# Alpha flux beneath thin and thick disk test sources

## Statement

A flat disk of radius $a$ emits alpha particles from its lower face. A chip surface lies parallel to this face at a distance $h>0$ below it. Let $J$ be the one-sided surface emissivity, the number of alphas leaving unit area of the lower face per unit time, summed over all downward directions. Let $\Phi$ be the chip flux, the number of alphas crossing unit area of the chip surface per unit time. At the point below the centre of the disk, with no absorption in the gap,

$$
\Phi_{\text{thin}}=J\left[1-\frac{h}{\sqrt{a^2+h^2}}\right],\qquad
\Phi_{\text{thick}}=J\,\frac{a^2}{a^2+h^2}.
$$

The first formula holds for a thin source, whose emission per unit face area and unit solid angle is isotropic over the downward hemisphere. The second holds for a thick source, whose emission follows Lambert's cosine law. For equal $J$ the two are related by

$$
\frac{\Phi_{\text{thick}}}{\Phi_{\text{thin}}}=1+\frac{h}{\sqrt{a^2+h^2}} .
$$

## Premises and conventions

1. Alphas are created uniformly in the source layer at a rate $n$ per unit volume and unit time, with isotropic initial directions.
2. All alphas start with the same energy. They travel in straight lines and stop after a path length $R$ in the source material. An alpha that reaches the face after a shorter path escapes.
3. The layer has thickness $t$. It is called thick if $t\ge R$. The thin source is the limit $t/R\to0$ with the product $nt$ held fixed.
4. The emission law found for a laterally unbounded layer is applied to every element of the disk's lower face, up to the rim.
5. The gap is empty, so alphas cross it in straight lines without loss. Each alpha that reaches the chip surface is counted once, whatever its remaining energy.

The angle $\theta$ is measured from the downward normal of the disk, and $\mu=\cos\theta$. Because the chip is parallel to the disk, $\theta$ is both the angle of emission and the angle of incidence. The function $q(\mu)$ denotes the number of alphas emitted per unit face area, unit time and unit solid angle. The area in this definition is the true area of the face, not its projection along the ray.

## Proof

### Step 1: emission law of the layer

Consider alphas created at depth $z$ above the lower face and travelling at angle $\theta$ to the downward normal. Their path to the face has length $z/\mu$. By premise 2 they escape if $z/\mu<R$, that is, if $z<R\mu$. The layer contains depths up to $t$, so the contributing depths run from $0$ to the smaller of $t$ and $R\mu$.

Isotropic creation gives $n/(4\pi)$ alphas per unit volume, unit time and unit solid angle. In a laterally unbounded layer, a sheet between $z$ and $z+dz$ sends $n\,dz/(4\pi)$ alphas per unit solid angle through each unit area of the face. This holds at every angle from which the alphas escape, because the sideways displacement of the tracks moves the pattern along the face without changing its density. Integration over depth gives

$$
q(\mu)=\frac{n}{4\pi}\,\min(t,R\mu),\qquad 0<\mu\le1 .
$$

**Thick layer.** If $t\ge R$, then $R\mu\le t$ for every $\mu\le1$, and

$$
q(\mu)=\frac{nR}{4\pi}\,\mu .
$$

The emissivity is the integral of $q$ over the downward hemisphere. With $d\Omega=2\pi\,d\mu$ after integration over azimuth,

$$
J=2\pi\int_0^1\frac{nR}{4\pi}\,\mu\,d\mu=\frac{nR}{4}.
$$

Eliminating $nR$ gives Lambert's law,

$$
q_{\text{thick}}(\mu)=\frac{J}{\pi}\,\mu .
$$

**Thin layer.** For each fixed $\mu>0$, the condition $t<R\mu$ is met once $t/R$ is small enough. In the thin limit therefore

$$
q(\mu)=\frac{nt}{4\pi},\qquad
J=2\pi\int_0^1\frac{nt}{4\pi}\,d\mu=\frac{nt}{2},
$$

and hence

$$
q_{\text{thin}}(\mu)=\frac{J}{2\pi}.
$$

The interval of grazing directions $0<\mu<t/R$, where this $q$ does not apply at finite thickness, shrinks to zero width. Since $q\le nt/(4\pi)$ there, its contribution to $J$ also tends to zero.

### Step 2: from the disk to the chip

Take a ring of the disk between radii $s$ and $s+ds$. Its area is $2\pi s\,ds$. Every point of the ring lies at the distance

$$
r=\sqrt{s^2+h^2}
$$

from the central chip point, and $\mu=h/r$.

A small chip area $dS$ at that point has the projected area $\mu\,dS$ perpendicular to the ray. Seen from the ring, it subtends the solid angle $\mu\,dS/r^2$. The ring therefore sends

$$
q(\mu)\,(2\pi s\,ds)\,\frac{\mu\,dS}{r^2}
$$

alphas per unit time through $dS$. Division by $dS$ gives its contribution to the chip flux,

$$
d\Phi=2\pi q(\mu)\,\frac{\mu\,s\,ds}{r^2}.
$$

From $r^2=s^2+h^2$ at fixed $h$ it follows that $s\,ds=r\,dr$. From $\mu=h/r$ it follows that $d\mu=-h\,dr/r^2$. Thus

$$
\frac{\mu\,s\,ds}{r^2}=\frac{h}{r}\,\frac{r\,dr}{r^2}=\frac{h\,dr}{r^2}=-d\mu .
$$

The centre of the disk, $s=0$, corresponds to $\mu=1$. The rim, $s=a$, corresponds to

$$
\mu_a=\frac{h}{\sqrt{a^2+h^2}} .
$$

Reversing the limits removes the minus sign, and

$$
\Phi=2\pi\int_{\mu_a}^{1}q(\mu)\,d\mu .
$$

The factor $\mu$ from oblique incidence has been absorbed into the solid angle that the source subtends at the chip. The cosine in Lambert's law is a separate factor and remains inside $q$.

### Step 3: the two integrals

For the thin source,

$$
\Phi_{\text{thin}}=2\pi\int_{\mu_a}^{1}\frac{J}{2\pi}\,d\mu=J(1-\mu_a)
=J\left[1-\frac{h}{\sqrt{a^2+h^2}}\right].
$$

For the thick source,

$$
\Phi_{\text{thick}}=2\pi\int_{\mu_a}^{1}\frac{J}{\pi}\,\mu\,d\mu=J(1-\mu_a^2)
=J\left[1-\frac{h^2}{a^2+h^2}\right]=J\,\frac{a^2}{a^2+h^2}.
$$

Since $1-\mu_a^2=(1-\mu_a)(1+\mu_a)$, division gives the stated ratio $1+\mu_a$. This completes the proof. $\blacksquare$

## Consequences

### Close and distant sources

Put $x=h/a$. Expansion for small $x$ gives

$$
\frac{\Phi_{\text{thin}}}{J}=1-x+O(x^3),\qquad
\frac{\Phi_{\text{thick}}}{J}=1-x^2+O(x^4).
$$

Both fluxes approach $J$ as the gap closes. The thin source loses flux in first order in the spacing, the thick source in second order. Near contact, an error in $h$ therefore has less effect on the thick-source flux.

For large $x$ the leading terms are

$$
\Phi_{\text{thin}}\simeq\frac{J a^2}{2h^2},\qquad
\Phi_{\text{thick}}\simeq\frac{J a^2}{h^2}.
$$

The ratio tends to 2 because Lambert's law sends $J/\pi$ per unit solid angle along the normal, whereas the isotropic law sends $J/(2\pi)$.

The relative spacing $x=h/a$ runs from 0 to 3 in the plot, which shows the central chip flux divided by the emissivity $J$ for both sources. Near contact the thick-source curve is flat, while the thin-source curve falls linearly from the start. For every $x>0$ shown, the thick source gives the larger flux at equal $J$.

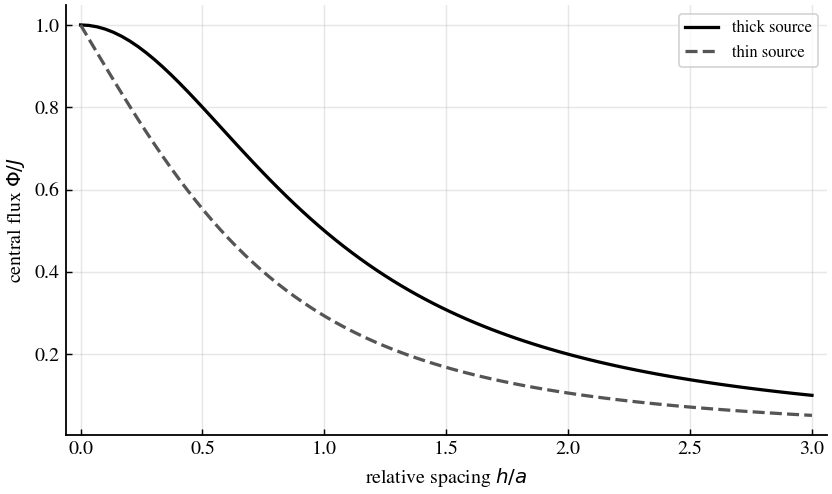

### Layers of intermediate thickness

Let $\tau=t/R$ with $0<\tau\le1$. The general emission law of step 1 gives

$$
J=\frac n2\left[\int_0^\tau R\mu\,d\mu+\int_\tau^1 t\,d\mu\right]
=\frac{nR}{4}\,(2\tau-\tau^2).
$$

If $\tau\le\mu_a$, all rays from the disk to the central chip point have $R\mu\ge t$. Their emission is isotropic, and

$$
\Phi=\frac{nt}{2}(1-\mu_a).
$$

If $\mu_a\le\tau\le1$, the integral splits at $\mu=\tau$:

$$
\Phi=\frac n2\left[\int_{\mu_a}^{\tau}R\mu\,d\mu+\int_\tau^1t\,d\mu\right]
=\frac{nR}{4}\,(2\tau-\tau^2-\mu_a^2).
$$

At $\tau=\mu_a$ the two expressions agree. At $\tau=1$ the second becomes $(nR/4)(1-\mu_a^2)$, which is the thick-source result.

### Bounds away from the centre

Let a chip point be displaced sideways by $\rho<a$ from the axis of the disk. Write $\Phi(a)$ for the central flux of a disk of radius $a$ at fixed $h$ and fixed emission law. The flux $\Phi_\rho$ at the displaced point satisfies

$$
\Phi(a-\rho)\le\Phi_\rho\le\Phi(a+\rho).
$$

To prove this, draw two circles in the plane of the emitting face, both centred directly above the displaced point. The circle of radius $a-\rho$ lies inside the disk, and the circle of radius $a+\rho$ encloses it. Every face element contributes a non-negative flux that depends on its position relative to the chip point. Removing the elements outside the inner circle cannot raise the flux, and filling the outer circle cannot lower it. For each of the two circles the chip point is central, so step 2 applies.

The lower bound decreases with $\rho$ and the upper bound increases with it. The bounds evaluated at the corner of a centred die therefore hold at every point of the die.

## Numerical illustration: a thick Sm-147 oxide disk above a bare die

Consider a model oxide disk in which Sm-147 is the alpha source. Its radius is $a=$ 10 mm and its thickness is $t=$ 0.1 mm. It is held $h=$ 1 mm above a bare square die of side $b=$ 4 mm, centred below the disk, with an evacuated gap.

The assumed alpha range in the oxide is $R=$ 0.005 mm, and the assumed creation rate is $n=$ 6000 cm$^{-3}$ s$^{-1}$. The results below are those of this model. Since $t>R$, the thick-source law applies.

**Emissivity.** Step 1 gives

$$
J=\frac{nR}{4}=0.750\ \text{cm}^{-2}\,\text{s}^{-1}.
$$

**Flux at the centre of the die.** The geometric factor is

$$
\frac{a^2}{a^2+h^2}=0.9901,
$$

so that

$$
\Phi_{\text{thick}}=0.743\ \text{cm}^{-2}\,\text{s}^{-1}.
$$

**Hits on the whole die.** The corners lie at $\rho=b/\sqrt2=$ 2.83 mm from the axis. The off-axis bounds on $\Phi_\rho/J$ are

$$
\frac{(a-\rho)^2}{(a-\rho)^2+h^2}=0.9809,\qquad
\frac{(a+\rho)^2}{(a+\rho)^2+h^2}=0.9940.
$$

Multiplication by $J$, by the die area $b^2$ and by an exposure time of 3600 s places the mean number of alpha hits between 423.8 and 429.4.

**Effect of the wrong source law.** With the same $J$, the thin-source formula would give a central flux of 0.675 cm$^{-2}$ s$^{-1}$. The correct thick-source flux is larger by the factor $1+\mu_a=$ 1.100. If a soft-error cross section is defined as the measured upset rate divided by the central chip flux, using the thin-source formula for this disk would overstate that cross section by the same factor.